# Why does $I/\sqrt{g_m}$ remove the contact resistance of a thin-film transistor?

**Question.** I am analysing a model In₂O₃ transistor with a channel a few nanometres thick. If I compute the mobility from the transconductance, it drops as I raise the gate voltage, although I put a constant mobility into the model. The model also has a contact resistance. I was told to plot $Y=I/\sqrt{g_m}$ against gate voltage instead. Why does the resistance cancel, what exactly is the intercept, and does a straight line prove that the contact resistance is constant?

---

**Answer.** The resistance lowers $I$ and $\sqrt{g_m}$ by the same factor, so their ratio is free of it. The intercept is $V_T+V_D/2$. A straight line does not prove a constant resistance. The five problems below derive each of these points and then apply them to your transistor.

**Conventions.** The channel is n-type, with width $W$, length $L$, constant mobility $\mu$ and gate capacitance per area $C_i$. $V_G$ and $V_D$ are the gate and drain terminal voltages relative to the source terminal, and $I>0$ flows from drain to source. The gate carries no current. The transconductance is $g_m=\partial I/\partial V_G$ at fixed $V_D>0$. I abbreviate

$$k=\frac{W}{L}\mu C_i,\qquad u=V_G-V_T-\frac{V_D}{2}.$$

## Problem 1: the current with contacts

A resistance $R/2$ sits at each end of the channel. At a point where the channel potential is $V$, the mobile sheet charge has magnitude $C_i(V_G-V_T-V)$, and the current is pure drift. Find $I$ in terms of the terminal voltages.

**Solution.** The drift current is the same at every position $x$:

$$I=W\mu C_i\,(V_G-V_T-V)\frac{dV}{dx}.$$

The contacts shift the potentials at the channel ends to $V_1=IR/2$ at the source and $V_2=V_D-IR/2$ at the drain. Integrating over the length $L$ gives

$$I=k\int_{V_1}^{V_2}(V_G-V_T-V)\,dV=k\,(V_2-V_1)\left(V_G-V_T-\frac{V_1+V_2}{2}\right).$$

Here $V_2-V_1=V_D-IR$, while $V_1+V_2=V_D$. The resistance has dropped out of the second bracket:

$$I=k\,u\,(V_D-IR).$$

This step uses the equal halves. With unequal resistances $R_S$ and $R_D$ the sum would be $V_1+V_2=V_D+I(R_S-R_D)$, and a current-dependent term would remain in the bracket.

Collecting the terms in $I$ gives

$$\boxed{I=\frac{k\,u\,V_D}{1+kRu}}$$

The sheet charge must stay positive up to the drain end, so $V_G-V_T>V_2$, which is the same as $u>(V_D-IR)/2$. The condition $u>V_D/2$ is sufficient.

## Problem 2: the cancellation

Let $R$ be independent of $V_G$. Find $g_m$ and $Y=I/\sqrt{g_m}$.

**Solution.** At fixed $V_D$ we have $du=dV_G$. The quotient rule gives

$$g_m=kV_D\,\frac{(1+kRu)-u\,kR}{(1+kRu)^2}=\frac{kV_D}{(1+kRu)^2}.$$

The current contains one factor $1/(1+kRu)$ and the transconductance contains two. The square root of $g_m$ therefore contains one, and it cancels:

$$\boxed{Y=\frac{I}{\sqrt{g_m}}=\sqrt{\frac{W}{L}\mu C_iV_D}\;\left(V_G-V_T-\frac{V_D}{2}\right)}$$

No expansion in small $R$ was made. The premises are those of Problem 1 together with constant $\mu$, $V_T$ and $R$.

## Problem 3: reading the plot

The line has slope $s$ and crosses $Y=0$ at $V_G=V_0$. Find $\mu$, $V_T$ and $R$. Then explain why the mobility computed directly from $g_m$ drops.

**Solution.** The slope is $s=\sqrt{kV_D}$ and the crossing is at $u=0$, so

$$\mu=\frac{L\,s^2}{W C_iV_D},\qquad V_T=V_0-\frac{V_D}{2}.$$

For $R$, divide $V_D$ by the current from Problem 1:

$$\frac{V_D}{I}=\frac{1}{ku}+R.$$

Since $ku=s^2u/V_D=sY/V_D$,

$$R=V_D\left(\frac1I-\frac1{sY}\right).$$

The direct estimate takes $g_m=kV_D$, as if $R$ were zero. It returns

$$\mu_g=\frac{L\,g_m}{W C_iV_D}=\frac{\mu}{(1+kRu)^2}=\mu\left(1-\frac{IR}{V_D}\right)^2.$$

The last form follows from $V_D-IR=V_D/(1+kRu)$. As $V_G$ rises, $kRu$ grows and the contacts take a larger share of $V_D$. That is why $\mu_g$ drops while $\mu$ stays constant.

## Problem 4: does a straight line prove that $R$ is constant?

Let the contact resistance fall with gate voltage as $R=R_0+c/u$, with constants $R_0\ge0$ and $c>0$, still split equally between the two ends. Find $Y$.

**Solution.** The integral in Problem 1 was taken at fixed $V_G$, so its result also holds for this $R$. Inserting it gives

$$I=\frac{k\,u\,V_D}{1+kc+kR_0u}=\frac{k_Y\,u\,V_D}{1+k_YR_0u},\qquad k_Y=\frac{k}{1+kc}.$$

This is the current of a transistor with constant resistance $R_0$ and a smaller prefactor $k_Y$. By Problem 2,

$$Y=\sqrt{k_YV_D}\;u.$$

The plot is still straight and the intercept is still $V_T+V_D/2$. The slope, however, yields the mobility $\mu_Y=\mu/(1+kc)$, which is too low, and the formula for $R$ yields $R_0$ alone. One transfer curve at one $V_D$ cannot tell the two cases apart.

A set of channel lengths can. If $\mu$, $W$, $C_i$ and $c$ are the same for all of them, then

$$\frac1{\mu_Y}=\frac{1+kc}{\mu}=\frac1\mu+\frac{W C_i\,c}{L}.$$

Plotted against $1/L$, this line has the intercept $1/\mu$, and a nonzero slope reveals $c$.

## Problem 5: the In₂O₃ transistor

The model transistor has an In₂O₃ channel 2 nm thick, with $W=$ 2000 nm and $L=$ 500 nm. The gate capacitance per area is assumed to be 5 × 10⁻⁷ F/cm², and $V_D=$ 0.1 V. The readings of $I$ and $g_m$ in the table are made up for this exercise.

| $V_G$ (V) | $I$ (µA) | $g_m$ (µA/V) |
|---|---|---|
| 1.4 | 5.71 | 4.08 |
| 2.4 | 8.89 | 2.47 |
| 3.4 | 10.91 | 1.65 |

(a) Find $\mu$, $V_T$ and $R$ for a constant contact resistance. (b) Compare with the mobility taken directly from $g_m$. (c) How does the mobility change if the contacts follow Problem 4 with an assumed $c=$ 2000 V²/A?

**Solution.** The thickness does not enter separately, because $C_i$ already counts the charge per area.

**(a)** The three values of $Y$, in units of $10^{-3}\,\mathrm{A^{1/2}V^{1/2}}$, are 2.827, 5.657 and 8.493. I draw the line through the outer two points. At the middle gate voltage it differs from the reading by 0.06 %.

The slope is $s=$ 2.833 in units of $10^{-3}\,\mathrm{A^{1/2}V^{-1/2}}$, and the line crosses zero at $V_0=$ 0.402 V. Therefore

- $\mu=$ 40.1 cm²/(V s),
- $V_T=V_0-V_D/2=$ 0.352 V.

Reading $V_0$ itself as the threshold would put it 0.050 V too high.

The formula for $R$, applied to the three readings in turn, gives 5030 Ω, 5010 Ω and 5010 Ω. These agree within one percent, as a constant $R$ requires. The smallest $u$ is 0.998 V, which exceeds $V_D/2$, so the condition from Problem 1 holds at all three points.

**(b)** The direct estimate $\mu_g$ is 20.4 cm²/(V s) at the lowest gate voltage and 8.25 cm²/(V s) at the highest. At the highest, the contacts take 54.7 % of $V_D$. This is the drop you noticed, and it comes from the contacts.

The direct estimate $\mu_g$ falls further and further below the constant $\mu$ from the $Y$ plot as the gate voltage rises, and the three readings lie along the falling curve. The curve is the formula for $\mu_g$ from Problem 3, with $\mu$ and $V_T$ from (a) and with $V_D=$ 0.1 V and $R=$ 5010 Ω held fixed.

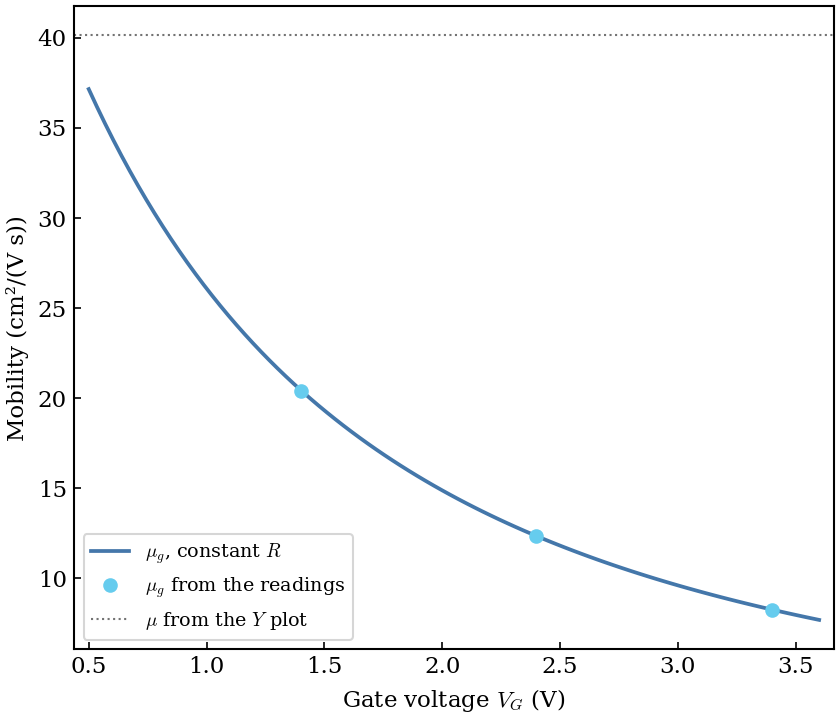

**(c)** The slope now gives $k_Y=s^2/V_D$. Solving $k_Y=k/(1+kc)$ for $k$ yields

$$k=\frac{k_Y}{1-k_Yc},\qquad \mu=\frac{\mu_Y}{1-k_Yc}.$$

With $k_Yc=$ 0.161, the mobility becomes 47.8 cm²/(V s). The threshold is unchanged, and the resistances found in (a) are now values of $R_0$.

Both parameter sets give the same current at every gate voltage in the model's range. The $Y$ plot therefore yields $V_T$ in either case, but it yields the true $\mu$ if $c=0$, and that has to be established separately, for example with the channel lengths of Problem 4.